# Moments of the double-exponential Gaussian resolution function

**Conventions.** Apparent depth $z$ is measured from the plane of a thin marker and increases into the sample. The response $R(z)$ is the apparent profile of that marker, scaled to unit area. The lengths $L_g$ (rising side, $z<0$), $L_d$ (falling side, $z>0$) and $\sigma$ (Gaussian standard deviation) are positive. The two exponentials have equal height where they join, and the join lies at the marker plane. The measurement is linear, and its response does not change with depth. A positive centroid shift means that the marker appears too deep.

## Problem 1. Normalisation

Let
$$h(z)=\begin{cases}A\,e^{z/L_g}, & z<0\\ A\,e^{-z/L_d}, & z\ge 0.\end{cases}$$
Find $A$ for unit area, and the share of the area on each side of the join.

**Solution.** The rising side has area $AL_g$ and the falling side $AL_d$. Unit area requires
$$A=\frac{1}{L_g+L_d}.$$
The shares are $L_g/(L_g+L_d)$ before the join and $L_d/(L_g+L_d)$ behind it. The longer exponential thus carries the larger share. This weighting follows from the equal heights at the join and enters every moment below.

## Problem 2. Moments of the double exponential

Find the mean, the variance and the third central moment of $h$.

**Solution.** For $L>0$ and integer $n\ge0$,
$$\int_0^\infty u^n e^{-u/L}\,du=n!\,L^{n+1}.$$
On the rising side put $z=-u$, which brings a factor $(-1)^n$. The raw moments are
$$m_n=\int_{-\infty}^{\infty}z^n h\,dz=n!\,\frac{L_d^{\,n+1}+(-1)^nL_g^{\,n+1}}{L_d+L_g}.$$
Abbreviate $d=L_d-L_g$ and $S=L_d^2+L_g^2$. Division by $L_d+L_g$ gives
$$m_1=d,\qquad m_2=2(L_d^2-L_dL_g+L_g^2)=S+d^2,\qquad m_3=6dS.$$
The second form of $m_2$ uses $2L_dL_g=S-d^2$.

The variance is
$$\mu_2=m_2-m_1^2=S=L_d^2+L_g^2.$$
The third central moment is
$$\mu_3=m_3-3m_1m_2+2m_1^3=6dS-3d(S+d^2)+2d^3=d(3S-d^2).$$
Since $3S-d^2=2(L_d^2+L_dL_g+L_g^2)$,
$$\mu_3=2(L_d-L_g)(L_d^2+L_dL_g+L_g^2)=2(L_d^3-L_g^3).$$

## Problem 3. Adding the Gaussian

The response is the convolution
$$R(z)=\int_{-\infty}^{\infty}h(x)\,g(z-x)\,dx,\qquad g(y)=\frac{e^{-y^2/2\sigma^2}}{\sigma\sqrt{2\pi}}.$$
Find its centroid, variance and third central moment. Bound its skewness.

**Solution.** Put $z=x+y$. A moment of $R$ becomes an average over independent $x$ and $y$ with densities $h$ and $g$. All these averages converge absolutely, so the order of integration may be exchanged.

The means add. The Gaussian has mean zero, hence $\langle z\rangle=L_d-L_g$.

Let $a=x-\langle x\rangle$ and $b=y$, so that $\langle a\rangle=\langle b\rangle=0$. Then
$$\langle(a+b)^2\rangle=\langle a^2\rangle+\langle b^2\rangle,$$
$$\langle(a+b)^3\rangle=\langle a^3\rangle+3\langle a^2\rangle\langle b\rangle+3\langle a\rangle\langle b^2\rangle+\langle b^3\rangle=\langle a^3\rangle+\langle b^3\rangle.$$
With $\langle b^2\rangle=\sigma^2$ and $\langle b^3\rangle=0$,
$$\boxed{\begin{aligned}\langle z\rangle&=L_d-L_g\\ V&=\sigma^2+L_g^2+L_d^2\\ K&=2(L_d^3-L_g^3)\end{aligned}}$$
where $V$ is the variance and $K$ the third central moment.

The skewness is $\gamma=K/V^{3/2}$. Because $V>L_d^2$ and $V>L_g^2$, both $L_d^3$ and $L_g^3$ are smaller than $V^{3/2}$. Therefore $|\gamma|<2$. A complete thin-marker profile with larger skewness contradicts the model.

If the join were displaced by $\delta$ from the marker, the centroid shift would become $L_d-L_g+\delta$. The central moments $V$ and $K$ would stay the same.

## Problem 4. All orders at once

Find the transform $M(t)=\int e^{tz}R(z)\,dz$ and all cumulants of $R$. Cumulants $\kappa_n$ are defined by $\ln M=\sum_{n\ge1}\kappa_nt^n/n!$.

**Solution.** For $-1/L_g<t<1/L_d$ the double exponential gives
$$\frac{1}{L_g+L_d}\left[\frac{L_g}{1+L_gt}+\frac{L_d}{1-L_dt}\right]=\frac{1}{(1+L_gt)(1-L_dt)},$$
because the terms $\mp L_gL_dt$ cancel in the combined numerator. The Gaussian contributes $e^{\sigma^2t^2/2}$, and the transform of a convolution is a product:
$$M(t)=\frac{e^{\sigma^2t^2/2}}{(1+L_gt)(1-L_dt)}.$$
The factors $1/(1+L_gt)$ and $1/(1-L_dt)$ are the transforms of separate one-sided exponentials, each of unit area. Thus $h$, a weighted sum of two pieces, is also the convolution of two one-sided responses. This explains why $L_g^2$ and $L_d^2$ add in the variance without a cross term.

Expanding the logarithm for small $|t|$,
$$\ln M=\frac{\sigma^2t^2}{2}+\sum_{n\ge1}\frac{L_d^n+(-L_g)^n}{n}\,t^n.$$
Hence
$$\kappa_n=(n-1)!\left[L_d^n+(-1)^nL_g^n\right]+\sigma^2\delta_{n2}.$$
The orders $n=1,2,3$ reproduce the boxed result. The next order is $\kappa_4=6(L_d^4+L_g^4)$, and the fourth central moment is $\kappa_4+3\kappa_2^2$.

## Problem 5. Closed form and peak

Evaluate $R(z)$ and find the condition for its peak.

**Solution.** Split the convolution at $x=0$ into $R=G+D$. On the rising side, completing the square gives
$$\frac{x}{L_g}-\frac{(x-z)^2}{2\sigma^2}=\frac{z}{L_g}+\frac{\sigma^2}{2L_g^2}-\frac{(x-z-\sigma^2/L_g)^2}{2\sigma^2}.$$
Integration over $x<0$ yields
$$G(z)=\frac{1}{2(L_g+L_d)}\exp\!\left(\frac{z}{L_g}+\frac{\sigma^2}{2L_g^2}\right)\operatorname{erfc}\!\left[\frac{1}{\sqrt2}\left(\frac{z}{\sigma}+\frac{\sigma}{L_g}\right)\right].$$
The same step on $x>0$ yields
$$D(z)=\frac{1}{2(L_g+L_d)}\exp\!\left(-\frac{z}{L_d}+\frac{\sigma^2}{2L_d^2}\right)\operatorname{erfc}\!\left[\frac{1}{\sqrt2}\left(\frac{\sigma}{L_d}-\frac{z}{\sigma}\right)\right].$$

Since $h$ is continuous, $R'$ is the convolution of $h'$ with $g$. The slope of $h$ is $h/L_g$ before the join and $-h/L_d$ behind it, so
$$R'(z)=\frac{G(z)}{L_g}-\frac{D(z)}{L_d}.$$
The peak $z_p$ satisfies $G(z_p)/L_g=D(z_p)/L_d$.

There is one peak. The logarithm of $h$ is concave, since its slope falls from $1/L_g$ to $-1/L_d$. The logarithm of $g$ is concave too. By the Prékopa–Leindler theorem $\ln R$ is then concave, so the maxima form an interval. An analytic function that is constant on an interval of positive length is constant everywhere, whereas $R$ vanishes at large $|z|$. The interval is therefore a single point.

## Problem 6. From moments back to lengths

The centroid shift $d\ne0$, the variance $V$ and the third central moment $K$ of a thin-marker profile are known. Find $L_g$, $L_d$ and $\sigma$. How does an error in $d$ affect $\sigma^2$?

**Solution.** Problem 2 gave $K=d(3S-d^2)$ with $S=L_d^2+L_g^2$. Therefore
$$S=\frac13\left(\frac Kd+d^2\right),\qquad \sigma^2=V-S.$$
The sum of the lengths follows from $(L_d+L_g)^2=2S-d^2$:
$$L_d=\frac{\sqrt{2S-d^2}+d}{2},\qquad L_g=\frac{\sqrt{2S-d^2}-d}{2}.$$
Their product is $(S-d^2)/2$. Positive lengths require $S>d^2$, and a real, positive $\sigma$ requires $V>S$.

At fixed $V$ and $K$,
$$\frac{\partial\sigma^2}{\partial d}=\frac13\left(\frac{K}{d^2}-2d\right)=\frac{S-d^2}{d}=\frac{2L_gL_d}{d}.$$
For given product $L_gL_d$ the inversion becomes more sensitive as the two lengths approach each other.

At $L_g=L_d=L$ both $d$ and $K$ vanish, and the three moments leave $V=\sigma^2+2L^2$ as the one remaining condition. The fourth cumulant then separates the widths, since $\kappa_4=12L^4$.

## Problem 7. Finite marker and finite record

(a) A uniform marker of thickness $w$, centred at $z=0$, replaces the thin one. Find the changes in the moments and the new peak condition.

(b) A record of $h$ ends at $z=b>0$. What fraction of the third raw moment of the falling side is missing?

**Solution.** (a) The unit-area profile is
$$P(z)=\frac1w\int_{-w/2}^{w/2}R(z-q)\,dq.$$
The uniform distribution has mean zero, variance $w^2/12$ and third central moment zero. By the addition rules of Problem 3,
$$\langle z\rangle_P=d,\qquad V_P=V+\frac{w^2}{12},\qquad K_P=K.$$
Differentiation gives $P'(z)=[R(z+w/2)-R(z-w/2)]/w$. The peak lies where the responses from the two marker faces are equal.

(b) With $x=b/L_d$, repeated integration by parts gives the missing fraction
$$T(x)=\frac16\int_x^\infty u^3e^{-u}\,du=e^{-x}\left(1+x+\frac{x^2}{2}+\frac{x^3}{6}\right).$$
The missing fraction of the falling side's area is $e^{-x}$. At $x=5$ the area fraction is 0.00674, while the moment fraction is 0.265. A record that holds nearly all counts can thus lack a substantial part of its third moment.

## Problem 8. Al marker in GaN under O₂⁺ bombardment

A GaN layer contains a uniform Al marker of thickness 2 nm, centred 60 nm below the surface. It is profiled with 3 keV O₂⁺ ions. The exercise supplies these readings:

| Reading | Value |
|---|---|
| final crater depth | 150 nm |
| total sputter time | 750 s |
| centroid time of the Al signal | 310 s |
| standard deviation in time | 17.8 s |
| skewness | 1.16 |

The erosion rate and the Al ion yield are taken as constant, and the background as subtracted. The profile is taken to obey the response model above. Find $L_g$, $L_d$ and $\sigma$. Then predict the time of the signal maximum.

**Solution.** *Depth scale.* The erosion rate is $v=$ 0.200 nm/s. Time moments of order $n$ are multiplied by $v^n$, so the skewness does not change. The centroid lies at 62 nm apparent depth, and the standard deviation is 3.56 nm.

*Thin-marker moments.* Subtracting the marker depth from the centroid, and $w^2/12$ from the variance, gives

- $d=$ 2 nm
- $V=$ 12.3 nm²
- $K=$ 52.3 nm³

The value of $K$ is the skewness times the cube of the recorded standard deviation. The marker thickness does not alter it.

*Inversion.* Problem 6 gives $S=$ 10.1 nm². Both conditions $d^2<S<V$ hold. The lengths are

| Parameter | Result |
|---|---|
| $L_g$ | 1.01 nm |
| $L_d$ | 3.01 nm |
| $\sigma$ | 1.51 nm |

The falling exponential is the longer one, which gives the positive shift and the positive skewness. These lengths belong to the supplied record. The beam energy enters through that record, since the moment formulas contain no separate energy variable.

*Signal maximum.* For a thin marker, the condition of Problem 5 places the peak 0.76 nm behind the marker plane. For the marker of finite thickness, the condition $R(z+w/2)=R(z-w/2)$ places it 0.80 nm behind the marker centre. The predicted maximum occurs at 304.0 s, before the centroid time. Reading the marker depth from the maximum therefore gives a different correction from the centroid shift $L_d-L_g$.

The peak of the thin-marker response $R(z)$ lies between the marker plane and the centroid, whereas the double exponential $h(z)$ has its sharp maximum at the marker plane itself. Both curves are drawn for the recovered lengths $L_g=$ 1.01 nm and $L_d=$ 3.01 nm, and $R(z)$ includes the Gaussian with $\sigma=$ 1.51 nm.

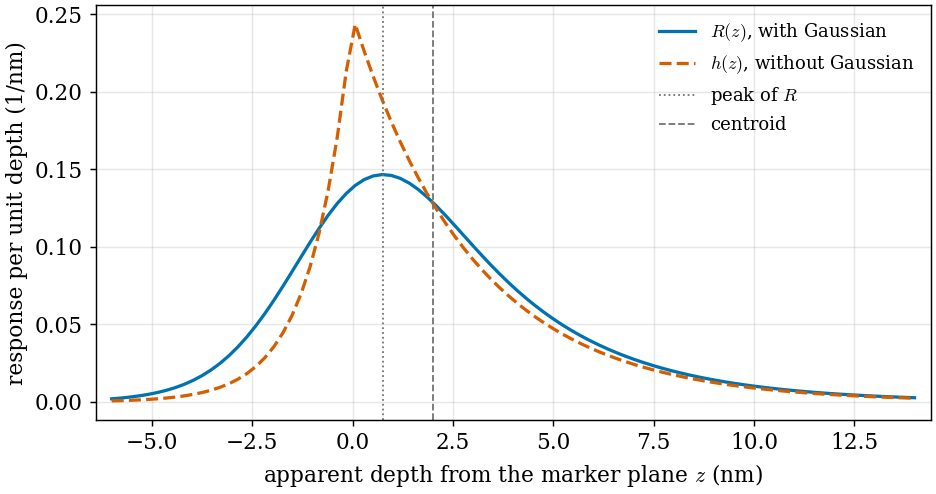

*Length of the record.* The crater ends 90 nm behind the marker centre. For the double exponential with the recovered $L_d$, the missing fraction of the falling side's third raw moment is $T=$ 5.0 × 10⁻¹⁰.

*Marker depth error.* Suppose the assigned marker depth is too small by 0.1 nm. Then $d$ is too large by the same amount. To first order, the inferred $\sigma$ is too large by
$$\delta\sigma=\frac{L_gL_d}{\sigma d}\,\delta d,$$
which is 0.10 nm here.

*Result for the record.* The centroid correction is $L_d-L_g=$ 2 nm towards the surface. Applied to the apparent centroid, it returns the marker centre at 60 nm.